# Rotating frame and the quantum Larmor theorem

## Premises and conventions

Consider $N$ non-relativistic particles with masses $m_i$, signed charges $q_i$, positions $\mathbf r_i$, canonical momenta $\mathbf p_i$ and spins $\mathbf S_i$. We use SI units and write $e>0$ for the elementary charge. In the laboratory frame the state obeys the Schrödinger equation $i\hbar\,\partial_t|\psi\rangle=H(t)|\psi\rangle$.

The total angular momentum is $\mathbf J=\mathbf L+\mathbf S$, where $\mathbf L=\sum_i\mathbf L_i$, $\mathbf L_i=\mathbf r_i\times\mathbf p_i$ and $\mathbf S=\sum_i\mathbf S_i$. Cylindrical coordinates are $(\rho,\varphi,z)$, with $\rho^2=x^2+y^2$. A positive angular velocity means counterclockwise rotation as seen from the positive $z$ axis. Each of $\mathbf r_i$, $\mathbf p_i$, $\mathbf L_i$ and $\mathbf S_i$ is a vector operator $\mathbf G$, and as such satisfies

$$
[J_z,G_x]=i\hbar G_y,\qquad [J_z,G_y]=-i\hbar G_x,\qquad [J_z,G_z]=0. \tag{1}
$$

The change of frame will be derived for a general Hamiltonian. The Larmor theorem rests on four further premises.

1. The magnetic field $\mathbf B=B\hat{\mathbf z}$ is static and uniform, with $B$ of either sign. It is described in the symmetric gauge, $\mathbf A=\tfrac12\mathbf B\times\mathbf r$.
2. The potential energy $V(\mathbf r_1,\dots,\mathbf r_N)$ is static, independent of spin, and unchanged when all positions are rotated together about the $z$ axis. A fixed central field about the origin, together with pair interactions that depend on the distances $|\mathbf r_i-\mathbf r_k|$, has this property.
3. Each spin couples to the magnetic field through a moment $\boldsymbol\mu_i=\gamma_i\mathbf S_i$, where the gyromagnetic ratio $\gamma_i$ carries a sign. The Hamiltonian contains no spin–orbit or spin–spin coupling.
4. All moving particles have the same charge-to-mass ratio, $q_i/m_i=q/m$.

## Transformation to the rotating frame

For a constant angular velocity $\Omega$, define the unitary operator $R$ and the transformed state by

$$
R(t)=\exp\!\left(\frac{i\Omega tJ_z}{\hbar}\right),\qquad |\psi'(t)\rangle=R(t)|\psi(t)\rangle. \tag{2}
$$

The two states coincide at $t=0$. To identify the sense of rotation, take one spinless particle. Then $J_z=-i\hbar\,\partial_\varphi$, so $R=\exp(\Omega t\,\partial_\varphi)$ translates the azimuth:

$$
\psi'(\rho,\varphi,z,t)=\psi(\rho,\varphi+\Omega t,z,t).
$$

A point with fixed azimuth $\varphi$ in the new description has laboratory azimuth $\varphi+\Omega t$. Thus $\psi'$ is the wave function referred to axes that turn with angular velocity $+\Omega$.

Differentiate (2), insert the Schrödinger equation, and use $|\psi\rangle=R^\dagger|\psi'\rangle$:

$$
i\hbar\,\partial_t|\psi'\rangle=i\hbar\dot R|\psi\rangle+RH|\psi\rangle=\left(i\hbar\dot RR^\dagger+RHR^\dagger\right)|\psi'\rangle.
$$

Since $\dot R=(i\Omega/\hbar)J_zR$, the first term in the bracket is $-\Omega J_z$. The transformed state therefore obeys a Schrödinger equation with the Hamiltonian

$$
\boxed{H'=RHR^\dagger-\Omega J_z.} \tag{3}
$$

The first term is the laboratory Hamiltonian expressed along the turning axes. The second comes from the time dependence of the transformation.

To evaluate $RHR^\dagger$ we need the action of $R$ on vector operators. Put $\theta=\Omega t$ and $G_k(\theta)=RG_kR^\dagger$. Then $dG_k(\theta)/d\theta=(i/\hbar)R[J_z,G_k]R^\dagger$, and (1) gives

$$
\frac{dG_x(\theta)}{d\theta}=-G_y(\theta),\qquad \frac{dG_y(\theta)}{d\theta}=G_x(\theta),\qquad \frac{dG_z(\theta)}{d\theta}=0.
$$

With the initial values $G_k(0)=G_k$, the component $G_z$ is unchanged and

$$
RG_xR^\dagger=G_x\cos\theta-G_y\sin\theta,\qquad RG_yR^\dagger=G_x\sin\theta+G_y\cos\theta. \tag{4}
$$

It follows that $G_x^2+G_y^2$ and $\mathbf G^2$ are unchanged. Multiplying the first relation by $\cos\theta$, the second by $\sin\theta$, and adding gives

$$
R\left(G_x\cos\Omega t+G_y\sin\Omega t\right)R^\dagger=G_x. \tag{5}
$$

A coupling to a field that rotates with the frame thus becomes static.

Suppose that $H(t)$ is the sum of a static part commuting with $J_z$ and couplings of the form in (5). Then $RH(t)R^\dagger=H(0)$, and $H'=H(0)-\Omega J_z$ is independent of time. Integrating the transformed equation and returning to the laboratory gives the time-evolution operator

$$
U(t,0)=e^{-i\Omega tJ_z/\hbar}\,e^{-iH't/\hbar}. \tag{6}
$$

An eigenvector $|u\rangle$ of $H'$ with eigenvalue $\varepsilon$ yields the laboratory solution $e^{-i\varepsilon t/\hbar}R^\dagger(t)|u\rangle$, a state that rotates rigidly. We call $\varepsilon$ its quasi-energy.

Two consequences will be needed. First, $R$ commutes with $L_z$ and $S_z$, so the probabilities of their eigenvalues are the same in both frames. Second, $\langle\psi'|H'|\psi'\rangle=\langle\psi|H(t)-\Omega J_z|\psi\rangle$ is constant when $H'$ is static. Changes of the laboratory expectation values are therefore related by

$$
\Delta\langle H\rangle=\Omega\,\Delta\langle J_z\rangle. \tag{7}
$$

The rotating field exchanges an energy $\hbar\Omega$ with the system for each unit $\hbar$ of angular momentum.

## Charges in a uniform magnetic field

Under premises 1 to 3, minimal coupling gives

$$
H=\sum_i\frac{[\mathbf p_i-q_i\mathbf A(\mathbf r_i)]^2}{2m_i}+V-\sum_i\gamma_iBS_{iz}.
$$

For each particle the square expands as $\mathbf p^2-q(\mathbf p\cdot\mathbf A+\mathbf A\cdot\mathbf p)+q^2\mathbf A^2$. In the symmetric gauge $\mathbf A=\tfrac12B(-y,x,0)$ has zero divergence, so $\mathbf p\cdot\mathbf A=\mathbf A\cdot\mathbf p$. Furthermore,

$$
\mathbf A\cdot\mathbf p=\tfrac12B(xp_y-yp_x)=\tfrac12BL_z,\qquad \mathbf A^2=\tfrac14B^2\rho^2.
$$

Introduce the field-free Hamiltonian and the diamagnetic term,

$$
H_0=\sum_i\frac{\mathbf p_i^2}{2m_i}+V,\qquad H_{\rm dia}=\sum_i\frac{q_i^2B^2\rho_i^2}{8m_i}.
$$

In terms of these,

$$
H=H_0-\sum_i\frac{q_iB}{2m_i}L_{iz}+H_{\rm dia}-\sum_i\gamma_iBS_{iz}. \tag{8}
$$

By (4), the operators $\mathbf p_i^2$, $\rho_i^2$, $L_{iz}$ and $S_{iz}$ are unchanged by $R$, and by premise 2 so is $V$. Hence $RHR^\dagger=H$. Distributing $-\Omega J_z$ over the particles in (3) gives

$$
H'=H_0-\sum_i\left(\frac{q_iB}{2m_i}+\Omega\right)L_{iz}+H_{\rm dia}-\sum_i(\gamma_iB+\Omega)S_{iz}. \tag{9}
$$

The last sum acts on the spins and the remaining terms act on the positions. The two parts commute, so the evolution factorises and we can treat them separately.

## The Larmor theorem

The operators $L_{iz}$ are linearly independent, so the first sum in (9) vanishes when, and only when, each of its coefficients does. For $B\ne0$ a single $\Omega$ achieves this precisely when all ratios $q_i/m_i$ agree, which is premise 4. The required value is the Larmor angular velocity

$$
\boxed{\Omega_L=-\frac{qB}{2m}.} \tag{10}
$$

It is positive for negative charges in a field along $+z$. Since $q_i^2B^2/8m_i=\tfrac12m_i\Omega_L^2$, the orbital Hamiltonian in the frame $\Omega=\Omega_L$ is

$$
\boxed{H'_{\rm orb}=H_0+\sum_i\frac{q_i^2B^2\rho_i^2}{8m_i}=H_0+\frac12\sum_im_i\Omega_L^2\rho_i^2.} \tag{11}
$$

By (6), the orbital evolution in the laboratory is

$$
U_{\rm orb}(t,0)=e^{-i\Omega_LtL_z/\hbar}\,e^{-i(H_0+H_{\rm dia})t/\hbar}. \tag{12}
$$

This is the quantum Larmor theorem. Under premises 1 to 4, the orbital motion in the field is the motion without a magnetic field in the potential $V+H_{\rm dia}$, followed by a rigid rotation through the angle $\Omega_Lt$. No expansion in $B$ has been made, and the pair interactions are included in $V$. Because $H_{\rm dia}$ is quadratic in $B$, the only term of the laboratory orbital Hamiltonian linear in $B$ is $\Omega_LL_z$, which generates the rotation.

The theorem also fixes the spectrum. The operator (11) commutes with $L_z$, so its eigenstates can be chosen with $L_z=\hbar M$. If such a state has eigenvalue $E'$, then (3) shows that it is an eigenstate of the laboratory orbital Hamiltonian with energy

$$
E=E'+\hbar\Omega_LM. \tag{13}
$$

Here $E'$ depends on the field through $B^2$, and the second term is the linear orbital Zeeman shift.

As a check, take one charge with $V=0$. The transverse part of (11) is a two-dimensional oscillator of frequency $|\Omega_L|$, with levels $E'=\hbar|\Omega_L|(2n_\rho+|M|+1)$ and $n_\rho=0,1,2,\dots$ Equation (13) gives

$$
E=2\hbar|\Omega_L|\left(\nu+\tfrac12\right),\qquad \nu=n_\rho+\tfrac12\left(|M|+M\operatorname{sgn}\Omega_L\right).
$$

The index $\nu$ is a non-negative integer, so these are the Landau levels with spacing $\hbar|qB|/m$. In this case $H_{\rm dia}$ supplies all the transverse confinement.

### Origin of the quadratic term

For one particle and arbitrary $\Omega$, the orbital part of (9) is $H_0-(\Omega-\Omega_L)L_z+\tfrac12m\Omega_L^2\rho^2$. Using $(\hat{\mathbf z}\times\mathbf r)\cdot\mathbf p=L_z$ and $(\hat{\mathbf z}\times\mathbf r)^2=\rho^2$, we complete the square:

$$
H'_{\rm orb}=\frac{\left[\mathbf p-m(\Omega-\Omega_L)\,\hat{\mathbf z}\times\mathbf r\right]^2}{2m}+V-\tfrac12m\Omega^2\rho^2+m\Omega\Omega_L\rho^2. \tag{14}
$$

The kinetic term is that of a charge in a magnetic field $B+2m\Omega/q$. The added part of this field produces the Coriolis force $2m\Omega\,\mathbf v\times\hat{\mathbf z}$, where $\mathbf v$ is the velocity in the rotating frame. The term $-\tfrac12m\Omega^2\rho^2$ is the centrifugal potential. The last term equals $-\tfrac12qB\Omega\rho^2$ and is the potential of the radial Lorentz force $qB\Omega\rho$ on a charge carried round with the frame.

At $\Omega=\Omega_L$ the Coriolis force cancels the velocity-dependent Lorentz force. The two radial potentials add to $(-\tfrac12+1)m\Omega_L^2\rho^2$, which is $H_{\rm dia}$.

## Spin in the rotating frame

Take one spin with $\gamma\ne0$, and add to the static field a transverse field of amplitude $B_1$ that rotates with the frame:

$$
H_s=-\gamma\left[BS_z+B_1(S_x\cos\Omega t+S_y\sin\Omega t)\right].
$$

Equations (3) and (5) give

$$
\boxed{H_s'=-\gamma\left(B_{\rm eff}S_z+B_1S_x\right),\qquad B_{\rm eff}=B+\frac{\Omega}{\gamma}.} \tag{15}
$$

For $B_1=0$ this is the spin term of (9). The effective longitudinal field vanishes at $\Omega=-\gamma B$. Writing $\gamma=gq/2m$, which defines the factor $g$, we find in the Larmor frame

$$
B_{\rm eff}=\left(1-\frac1g\right)B. \tag{16}
$$

For $B\neq0$, one rotation therefore removes both the orbital and the spin term linear in $B$ precisely when $g=1$. For $g=2$ the spin sees half the laboratory field.

The Hamiltonian (15) has the form $a_xI_x+a_zI_z$, where $\mathbf I$ is an angular momentum with quantum number $j$ and $\mathbf a=(a_x,0,a_z)$ is constant. Let $\Lambda=|\mathbf a|>0$. For $j=\tfrac12$ we have $\mathbf I=\hbar\boldsymbol\sigma/2$, with $\boldsymbol\sigma$ the Pauli matrices. Since $(\mathbf a\cdot\boldsymbol\sigma)^2=\Lambda^2$, the exponential series sums to

$$
e^{-i\mathbf a\cdot\boldsymbol\sigma t/2}=\cos\frac{\Lambda t}{2}-i\,\frac{\mathbf a\cdot\boldsymbol\sigma}{\Lambda}\sin\frac{\Lambda t}{2}.
$$

The squared modulus of the off-diagonal element is the probability of a flip from up to down:

$$
w(t)=\frac{a_x^2}{\Lambda^2}\sin^2\frac{\Lambda t}{2}. \tag{17}
$$

For general $j$, represent $\mathbf I$ as the sum of $2j$ spins $\tfrac12$ in their symmetric subspace. The state $|j,j\rangle$ is the product state with all of them up. The Hamiltonian is a sum of identical one-spin terms, so the state remains a product and each factor flips independently with probability $w$. The probability of finding $I_z=\hbar(j-k)$ is then binomial:

$$
P_k=\binom{2j}{k}w^k(1-w)^{2j-k}. \tag{18}
$$

## A hydrogen Rydberg state in a circularly polarised field

We model hydrogen as one electron, with $q=-e$ and $m=m_e$, in the potential $V=-\kappa/r$, where $\kappa=e^2/4\pi\epsilon_0$. The nucleus is held fixed at the origin, so it is a source of $V$ and does not enter premise 4. The microwave is treated in the electric-dipole approximation, as a uniform classical electric field $\mathcal E(\cos\omega t,\sin\omega t,0)$ with $\omega>0$. The static field $B\hat{\mathbf z}$ is also present, and $\Omega_L=eB/2m_e$.

The microwave adds $e\mathcal E(x\cos\omega t+y\sin\omega t)$ to (8). Choosing $\Omega=\omega$ and applying (5) and (9), we obtain the static orbital Hamiltonian

$$
H'_{\rm orb}=H_0-\delta L_z+e\mathcal Ex+H_{\rm dia},\qquad \delta=\omega-\Omega_L. \tag{19}
$$

The frame of the microwave coincides with the Larmor frame when $B$ equals

$$
B_0=\frac{2m_e\omega}{e}. \tag{20}
$$

At this field $\delta=0$, and (19) describes an atom in a static electric field with the added potential $H_{\rm dia}$.

### Motion within one shell

The shell with principal quantum number $n$ contains $n^2$ orbital states of energy $E_n=-\kappa/(2a_0n^2)$, where $a_0$ is the Bohr radius. We now adopt two more premises. The first is that of first-order degenerate perturbation theory: the terms added to $H_0$ in (19) are taken to be small compared with the gap $\Delta_n=E_{n+1}-E_n$, and (19) is replaced by its projection on the shell. The second is that $H_{\rm dia}$ is omitted; its effect within the shell is bounded below.

We use Pauli's algebraic solution of the Coulomb problem. Within one bound shell, the scaled Runge–Lenz vector

$$
\mathbf K=\frac{n\hbar}{\kappa}\left[\frac{\mathbf p\times\mathbf L-\mathbf L\times\mathbf p}{2m_e}-\kappa\frac{\mathbf r}{r}\right]
$$

defines two commuting angular momenta, $\mathbf I_1=\tfrac12(\mathbf L+\mathbf K)$ and $\mathbf I_2=\tfrac12(\mathbf L-\mathbf K)$, each with $j=(n-1)/2$. The position operator projected on the shell equals $-\tfrac32na_0\mathbf K/\hbar$. Therefore $e\mathcal Ex$ becomes $-\omega_SK_x$, with the Stark frequency

$$
\omega_S=\frac{3nea_0\mathcal E}{2\hbar}. \tag{21}
$$

Substituting $L_z=I_{1z}+I_{2z}$ and $K_x=I_{1x}-I_{2x}$ gives the shell Hamiltonian

$$
H'_n=E_n+(-\omega_SI_{1x}-\delta I_{1z})+(\omega_SI_{2x}-\delta I_{2z}). \tag{22}
$$

Each bracket is a spin Hamiltonian of the kind just solved, with $\mathbf a=(\mp\omega_S,0,-\delta)$. The two vectors have the same length. Quantising each angular momentum along its own vector gives the quasi-energies

$$
\varepsilon=E_n+\hbar\Lambda(\mu_1+\mu_2),\qquad \Lambda=\sqrt{\delta^2+\omega_S^2}, \tag{23}
$$

where $\mu_1$ and $\mu_2$ run from $-j$ to $j$ in unit steps. The shell splits into $2n-1$ equally spaced levels that extend to $(n-1)\hbar\Lambda$ on either side of $E_n$.

Let the atom be in the circular state $l=M=n-1$ at $t=0$. This state has the largest $L_z$ in the shell and is therefore $|j,j\rangle|j,j\rangle$. By (17), both angular momenta have the same flip probability,

$$
w(t)=\frac{\omega_S^2}{\delta^2+\omega_S^2}\sin^2\frac{\Lambda t}{2}. \tag{24}
$$

Their flip numbers are independent and follow (18), so the total number $k$ is binomial with $4j=2(n-1)$ trials, and $M=n-1-k$. The probability $P_+$ of the initial state ($k=0$), the probability $P_-$ of the oppositely circulating state ($k=2n-2$) and the mean angular momentum are

$$
P_+=(1-w)^{2n-2},\qquad P_-=w^{2n-2},\qquad \langle L_z\rangle=(n-1)\hbar\,(1-2w). \tag{25}
$$

These quantities concern $L_z$, so they hold in the laboratory as well. At $B=B_0$ the probability $w$ reaches 1 at the time $t_\pi=\pi/\omega_S$, and the circulation of the electron is completely reversed.

### Bound on the diamagnetic term within the shell

Within the shell, $r^2$ is diagonal in $l$ and $M$, with the hydrogenic values $\tfrac12n^2[5n^2+1-3l(l+1)]a_0^2$. The largest occurs at $l=0$; call it $r_n^2$. Since $0\le\rho^2\le r^2$, the projection $W$ of $H_{\rm dia}$ on the shell satisfies

$$
0\le W\le D,\qquad D=\tfrac12m_e\Omega_L^2r_n^2,\qquad r_n^2=\tfrac12n^2(5n^2+1)a_0^2. \tag{26}
$$

The operator $W-D/2$ thus has norm at most $D/2$, and subtracting the constant $D/2$ changes the state by an overall phase. The time derivative of

$$
e^{iH'_nt/\hbar}\,e^{-i(H'_n+W-D/2)t/\hbar}
$$

is $-i(W-D/2)/\hbar$ multiplied on each side by a unitary operator, so its norm is at most $D/2\hbar$. Integrating from 0 to $t$ shows that the states evolved with and without $W-D/2$ differ in norm by at most $\eta=Dt/2\hbar$.

For unit vectors, $\|u-v\|^2=2-2\operatorname{Re}\langle u|v\rangle$, so the real part of their overlap is at least $1-\eta^2/2$. At $B=B_0$ and $t=t_\pi$ the state evolved without $W$ is the reversed circular state. With $W$ included, and provided $\eta^2\le2$, we therefore have

$$
P_-(t_\pi)\ge\left(1-\frac{\eta^2}{2}\right)^2,\qquad \eta=\frac{\pi D}{2\hbar\omega_S}. \tag{27}
$$

### Numerical illustration

Take the circular state with $n$ = 15 in a microwave field of frequency $\omega/2\pi$ = 1 GHz and amplitude $\mathcal E$ = 5 V/cm. Equations (20) and (21) give $B_0$ = 71.4 mT and $\omega_S/2\pi$ = 144 MHz. The table lists the results of (23) to (25) for three static fields, with $H_{\rm dia}$ omitted. The extreme values are first reached at $t=\pi/\Lambda$.

| $B$ | $\delta/2\pi$ (GHz) | $\Lambda/2\pi$ (GHz) | largest $w$ | smallest $P_+$ | smallest $\langle L_z\rangle/\hbar$ |
|---|---|---|---|---|---|
| $-B_0$ | 2 | 2.005 | 0.00515 | 0.865 | 13.86 |
| 0 | 1 | 1.010 | 0.0203 | 0.563 | 13.43 |
| $+B_0$ | 0 | 0.144 | 1 | 0 | −14.00 |

The gap to the next shell is $\Delta_n/h$ = 1.77 THz. The largest half-width $(n-1)\hbar\Lambda$ among the three cases is 0.016 of this gap. Since $x^2\le r^2$, no matrix element of $e\mathcal Ex$ between a normalised state of the shell and any other normalised state exceeds $e\mathcal Er_n$, which is 0.0013 of the gap. At $|B|=B_0$ the diamagnetic bound (26) is $D/h$ = 9.63 MHz. All three energies are small compared with $\Delta_n$, as the projection on the shell supposes.

With no static field, the term $-\omega L_z$ in the rotating frame keeps $\langle L_z\rangle$ within one unit of $\hbar$ of its initial value. At $B=-B_0$ the Larmor rotation opposes that of the microwave, $\delta$ doubles, and the excursion is smaller still. At $B=+B_0$ the two rotations coincide, and $M$ passes from 14 to its negative in $t_\pi$ = 3.47 ns. By (7), the atom gives up 28 quanta $\hbar\omega$ to the microwave field in that time. Restoring the diamagnetic term within the shell gives $\eta$ = 0.105, so by (27) the reversal probability in this model is at least 0.9890.

How closely must the static field match $B_0$ for the circulation to reverse? The figure shows the smallest $\langle L_z\rangle/\hbar$ given by (24) and (25) against $B$ near $B_0$ for three microwave amplitudes, with $n$ = 15, $\omega/2\pi$ = 1 GHz and $H_{\rm dia}$ omitted. Each curve falls to $-(n-1)$ at $B_0$, and $\langle L_z\rangle$ changes sign only if $|B-B_0|<2m_e\omega_S/e$, a half-width that is proportional to $\mathcal E$ and equals 10.3 mT at 5 V/cm.

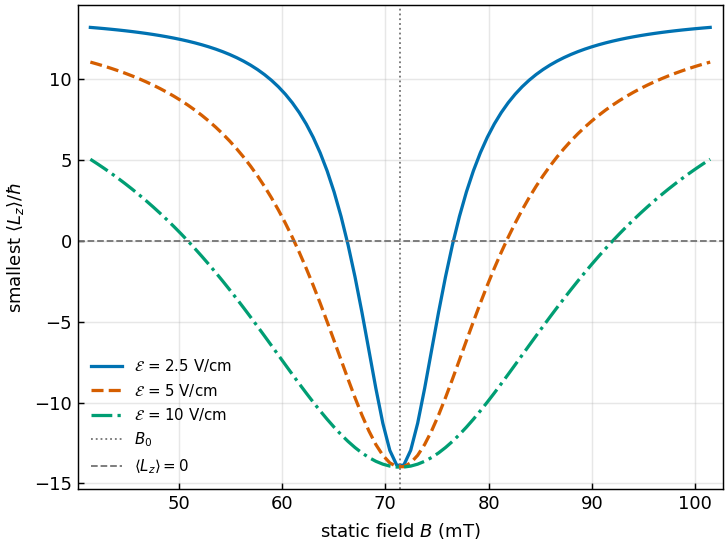

The spin does not take part in the reversal. With an assumed $g$ = 2, equation (16) gives it an effective field $B_{\rm eff}$ = 35.7 mT along $z$ in the frame where the orbital term linear in $B$ has vanished. Its Hamiltonian is proportional to $S_z$, so the spin populations stay constant while the orbital angular momentum turns over.